BERRY CURVATURE AND THE THERMAL HALL EFFECT OF BOSONS

Conventions. The heat current density obeys j_x = −κ_xx ∂T/∂x − κ_xy ∂T/∂y. The bosons have zero chemical potential, so heat current and energy current coincide, and n_B(ε) = 1/(exp(ε/k_BT) − 1). For a band n with cell-periodic states |n⟩ the Berry curvature is Ω_n = i(⟨∂_x n|∂_y n⟩ − ⟨∂_y n|∂_x n⟩), with derivatives in k_x and k_y. Bloch phases contain the true site positions.

PROBLEM 1. A two-dimensional boson system fills a strip that is long in x. A smooth potential U(y) confines it, rising from 0 in the interior to large values outside. Find the energy current that runs along the upper edge in equilibrium.

Student: Magnons carry no charge. What should push them sideways?

Lecturer: The wall does. The semiclassical equations for a wave packet are

ħ dk/dt = −∇U,
dr/dt = (1/ħ) ∂ε_n/∂k − (dk/dt) × ẑ Ω_n.

They need a potential that varies slowly over the packet and a band that stays separated from the others. Charge appears nowhere. Insert the force, and the sideways velocity at the upper edge is

v_x = (Ω_n/ħ) dU/dy.

Student: The group velocity is there too, and you dropped it.

Lecturer: Sum it over the zone. In equilibrium the occupation depends on k through ε_n + U alone. The energy-weighted group velocity is therefore the k-derivative of a periodic function, and it integrates to zero. What remains is the anomalous term, each packet carrying the energy ε_n + U:

I_top = (1/ħ) Σ_n ∫ d²k/(2π)² Ω_n ∫ dy (dU/dy) (ε_n + U) n_B(ε_n + U).

Substitute E = ε_n + U:

I_top(T) = (1/ħ) Σ_n ∫ d²k/(2π)² Ω_n ∫_{ε_n}^∞ E n_B(E) dE.

The slope of the wall has disappeared from the answer. At the lower edge dU/dy is negative, and the current is −I_top.

Student: Then the strip carries no net energy current.

Lecturer: At uniform temperature, none.

PROBLEM 2. Let the upper and lower edges have slightly different temperatures. Derive κ_xy and bring the energy integral into closed form.

Student: A packet also rotates about its own centre. That should add a current wherever the temperature varies.

Lecturer: Locally it does. That part is the curl of a density which vanishes outside both edges, so its integral across the whole strip is zero. Assume local equilibrium at the temperature T(y), and leave out the scattering corrections to it. The group-velocity part vanishes at every y as before, and the two edges alone give the total current. For a strip of width L,

j_x = [I_top(T_upper) − I_top(T_lower)]/L = (dI_top/dT) ∂T/∂y,

hence κ_xy = −dI_top/dT.

Student: And the derivative acts on n_B only.

Lecturer: Yes. Since n_B depends on E/k_BT, ∂n_B/∂T = (E/T)(−∂n_B/∂E). With t = E/k_BT and x = ε_n/k_BT,

d/dT ∫_{ε_n}^∞ E n_B dE = k_B² T ∫_x^∞ t² w(t) dt,
w(t) = 1/(4 sinh²(t/2)).

Call the last integral c₂. Now use the occupation ν as the variable, with t = ln((1 + ν)/ν) and w dt = −dν:

c₂(n) = ∫_0^n ln²((1 + ν)/ν) dν
= (1 + n) ln²((1 + n)/n) − ln² n − 2 Li₂(−n).

Student: I don't see where that antiderivative comes from.

Lecturer: Check it by differentiation. Write L = ln((1 + n)/n). The first term gives L² − 2L/n, the second gives −2 ln n/n, and the third gives +2 ln(1 + n)/n. The last three pieces cancel, and L² is left. The whole expression vanishes as n → 0, which fixes the constant. The result is

κ_xy = −(k_B² T/(ħV)) Σ_{n,k} c₂(n_B(ε_nk)) Ω_nk.

For a single layer V is the area. For a stack of uncoupled layers with spacing d it is area times d.

PROBLEM 3. Show that for a finite set of bands κ_xy tends to a constant at high temperature.

Student: It can't. There is a factor T in front, and c₂ grows with the occupation.

Lecturer: But c₂ is bounded. Its value at x = 0 is ∫_0^∞ t² w dt = π²/3. For small t, t² w = 1 − t²/12 + …, so

c₂ = π²/3 − x + x³/36 − …

Student: Then the π²/3 still gives a term linear in T.

Lecturer: Its coefficient is the sum of all curvatures. Take a Hermitian Bloch matrix H and perturbation theory in k:

Ω_n = −2 Σ_{m≠n} Im[⟨n|∂_xH|m⟩⟨m|∂_yH|n⟩]/(ε_n − ε_m)².

Exchanging n and m turns the product into its complex conjugate, so the imaginary part changes sign. The sum over n therefore vanishes at every k. In particular the Chern numbers, (1/2π)∫Ω_n d²k, add up to zero. The term −x survives:

κ_xy → (k_B/(ħV)) Σ_{n,k} ε_nk Ω_nk.

The next term falls as 1/T². The premises are fixed bands and k_BT large against every ε_nk.

PROBLEM 4. In a three-dimensional crystal, let a Hall viscosity act on acoustic phonons. Find the temperature dependence of κ_xy when the thermally occupied modes have linear dispersion.

Student: Phonons have no upper set of bands to cancel against at low temperature. Why should there be a definite power?

Lecturer: Because the long-wave equation has a definite scaling. For each k write

d²u/dt² = −D(k) u + A(k) du/dt.

D is real, symmetric and quadratic in k. A is real, antisymmetric and also quadratic in k, because Hall viscosity gives a stress proportional to the strain rate. Assume three separate sound velocities in each direction, and work to first order in A. Take as a premise that the formula of Problem 2 holds for the phonon branches, with Ω_n built from the conserved norm i(u†p − p†u) = 1, where p = du/dt − Au/2.

Student: Two derivatives in k give a curvature of order 1/k². That would make κ_xy go as T².

Lecturer: That is the order without A, and there the coefficient is zero. The polarisation vectors of a real symmetric D can be chosen real, and then the Berry connection vanishes. The first correction to the modes has relative size ωA/D, which is of order k. So Ω_n = w_n/k, where the length w_n depends on direction alone. The frequencies do not shift at this order, since a real polarisation vector e obeys e·Ae = 0.

Student: So I need ∫ k² dk c₂/k.

Lecturer: Put k = k_BT x/(ħv_n). Exchanging the order of integration,

∫_0^∞ x c₂ dx = ½ ∫_0^∞ t⁴ w dt = 2π⁴/15,

and, with do the element of solid angle,

κ_xy = −(π k_B⁴ T³/(60 ħ³)) Σ_n ∮ do w_n/v_n².

One power of T comes from the prefactor and two from the k-integral. That is the T³ law.

PROBLEM 5. Spins S on a kagome layer, with nearest-neighbour distance ℓ, point along +z. Each bond i→j, taken counterclockwise around the upward triangles A→B→C→A, has the energy

−J S_i·S_j + D ẑ·(S_i × S_j), with J > 0.

Inversion about a site carries this pattern to the downward triangles. A field along z adds an energy Δ per magnon. Find the magnon Bloch matrix and its levels at k = 0.

Student: The spins are parallel, so S_i × S_j is zero. How can D matter?

Lecturer: It is zero in the ground state. One flipped spin can still hop, and D gives the hop a phase. To second order in the Holstein–Primakoff bosons, with S⁺ = √(2S) b,

S_i·S_j → S² − S(b_i†b_i + b_j†b_j) + S(b_i†b_j + b_j†b_i),
ẑ·(S_i × S_j) → −iS(b_i†b_j − b_j†b_i).

The hopping amplitude from j to i is −S(J + iD). Write z = J + iD = |z| exp(iφ). Let d₁, d₂, d₃ be the steps A→B, B→C, C→A, with d₁ along x, and set θ_b = k·d_b and c_b = cos θ_b. Every site has four neighbours, so H = Δ + 4JS + h with

h_AB = −2S z c₁, h_BC = −2S z c₂, h_CA = −2S z c₃,

the conjugates in the transposed places, and zeros on the diagonal. At k = 0 all c_b equal 1 and h is cyclic. Its eigenvalues are

λ₁ = −4JS, λ₂ = 2S(J − √3 D), λ₃ = 2S(J + √3 D).

For |D| < √3 J the lowest level at k = 0 has energy Δ, and D splits the upper two levels by 4√3 |D|S.

PROBLEM 6. Find the Berry curvature of these bands and the sum Σ_n ε_n Ω_n.

Student: Three bands mean a cubic equation. Surely this ends in a page of roots.

Lecturer: The roots drop out of the sum. Let u = c₁c₂c₃. The three angles add to zero, which gives c₁² + c₂² + c₃² = 1 + 2u. The characteristic equation is λ³ = pλ + q with

p = 4S²|z|²(1 + 2u), q = −16 S³|z|³ u cos 3φ.

The projector on band n is P_n = (h² + λ_n h + λ_n² − p)/g_n, where g_n = 3λ_n² − p. We need Im Tr(P_n h_x P_m h_y), with h_x = ∂h/∂k_x and h_y = ∂h/∂k_y. Three traces can enter.

First, Im Tr(h_x h² h_y). It counts closed walks of four steps on a triangle. Such a walk has two steps forward and two backward, so the phases of z cancel and the trace is real.

Second, Im Tr(h h_x h² h_y). These walks have five steps, four in one sense and one in the other. Terms with both derivatives on one bond cancel between the two senses. With the derivatives on bonds 2 and 3, the four places for the odd step give c₁c₂² + c₁c₃² − c₁c₃² − c₁c₂² = 0. The other pairs follow by rotation.

Third, τ = Im Tr(h_x h h_y). Here the walk goes once around the triangle:

τ = −4√3 S³ ℓ² |z|³ sin 3φ (1 − u),

where cos(θ₁ + θ₂ + θ₃) = 1 was used to sum the products of sines.

Student: So all of the curvature hangs on the phase around one triangle.

Lecturer: Yes, on 3φ. With l the third band besides n and m,

Im Tr(P_n h_x P_m h_y) = −τ λ_l²/[(λ_n − λ_m) g_l],
Ω_n = 2τ Σ_{m≠n} λ_l²/[(λ_n − λ_m)³ g_l].

In Σ_n ε_n Ω_n the constant part of ε_n drops out by the sum rule of Problem 3. The rest is symmetric in the roots:

Σ_n ε_n Ω_n = 2τ Σ_l g_l λ_l²/(4p³ − 27q²) = 8p²τ/(4p³ − 27q²).

Insert p, q and τ:

Σ_n ε_n Ω_n = −2√3 S|z| ℓ² sin 3φ F(u),
F(u) = (1 − u)(1 + 2u)²/[(1 − u)²(1 + 8u) + 27u² sin² 3φ].

Student: What if that denominator vanishes somewhere?

Lecturer: It is proportional to the discriminant of the cubic. At φ = 0 the discriminant of a Hermitian matrix is not negative, so (1 − u)²(1 + 8u) ≥ 0. That term vanishes at u = 1 and u = −1/8, where the second term is positive if sin 3φ ≠ 0. The bands then stay separated throughout the zone, as the wave-packet equations require.

The reduced magnon energy (ε_n − Δ)/(JS) is plotted against k_xℓ along the line k_y = 0, for D/J = 0.2 and for D = 0. Without D the upper two bands touch at k = 0 and the lower two at k_xℓ = 2π/3. With D both contacts open into gaps.

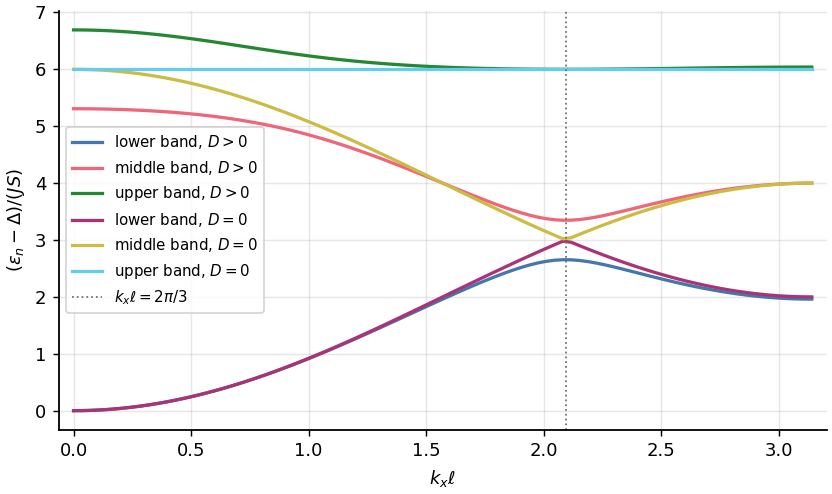

PROBLEM 7. Apply the formula to a stack of such layers. Find κ_xy at low and at high temperature, and evaluate both for a model magnet with the assumed parameters S = 0.5, J = 4 meV, D = 0.8 meV, Δ = 0.1 meV and layer spacing d = 6 Å.

Student: At low temperature the magnons sit near k = 0. Is there any curvature there?

Lecturer: At k = 0 itself there is none, because τ contains 1 − u. For small k, 1 − u = (3/4)k²ℓ². Insert the levels of Problem 5 into Ω₁, with r = D/J and |r| < √3:

Ω₁ = C k² ℓ⁴, C = (2/√3) r(1 + r²)/(3 − r²)².

The lowest band is ε₁ = Δ + JSℓ²k². Let k_BT/(JS) tend to zero at fixed x₀ = Δ/k_BT. The upper bands then drop out exponentially, and the leading term is

κ_xy = −(k_B² T/(ħd)) (C/4π) (k_BT/(JS))² G(x₀),
G(x₀) = ½ ∫_{x₀}^∞ (t − x₀)² t² w(t) dt.

Student: For Δ = 0 that is T³ again. Is it the phonon law in disguise?

Lecturer: The power agrees, the counting differs. There it was Ω ∝ 1/k in three dimensions with ε ∝ k. Here it is Ω ∝ k² in two dimensions with ε − Δ ∝ k². Even the integral is the same, G(0) = 2π⁴/15. With a finite Δ, G depends on temperature too, and the pure power is lost.

Now the numbers. The ratio r is 0.200 and C is 0.0274. At T = 1 K we have k_BT/(JS) = 0.0431, x₀ = 1.16 and G = 6.58. The leading term is κ_xy = −8.02 × 10⁻⁸ W/(m K).

Student: And at high temperature I use the sum from Problem 6.

Lecturer: Averaged over the zone. The cell area is 2√3 ℓ², so the factor ℓ² cancels:

κ_xy → −(k_B S √(J² + D²)/(ħd)) sin 3φ ⟨F⟩, with tan φ = D/J.

The average ⟨F⟩ runs over θ₁ and θ₂ from 0 to π, with u = cos θ₁ cos θ₂ cos(θ₁ + θ₂). For the model ⟨F⟩ = 0.886, and κ_xy saturates at −0.0353 W/(m K).

Student: At what temperature would I be allowed to use that?

Lecturer: The upper level at k = 0 lies at Δ + 6JS + 2√3 DS = 13.5 meV, which corresponds to 156 K. The temperature has to be large against that. The plateau belongs to the harmonic magnon model with a fully aligned ground state and fixed bands; the derivation used both.

Student: What if I reverse the sign of D?

Lecturer: Then φ changes sign, and C and sin 3φ change sign with it. F and the dispersion at small k stay as they are. Both limits of κ_xy reverse. For this model, with D positive, both are negative: with the temperature rising along +y, the Hall part of the heat current runs along +x.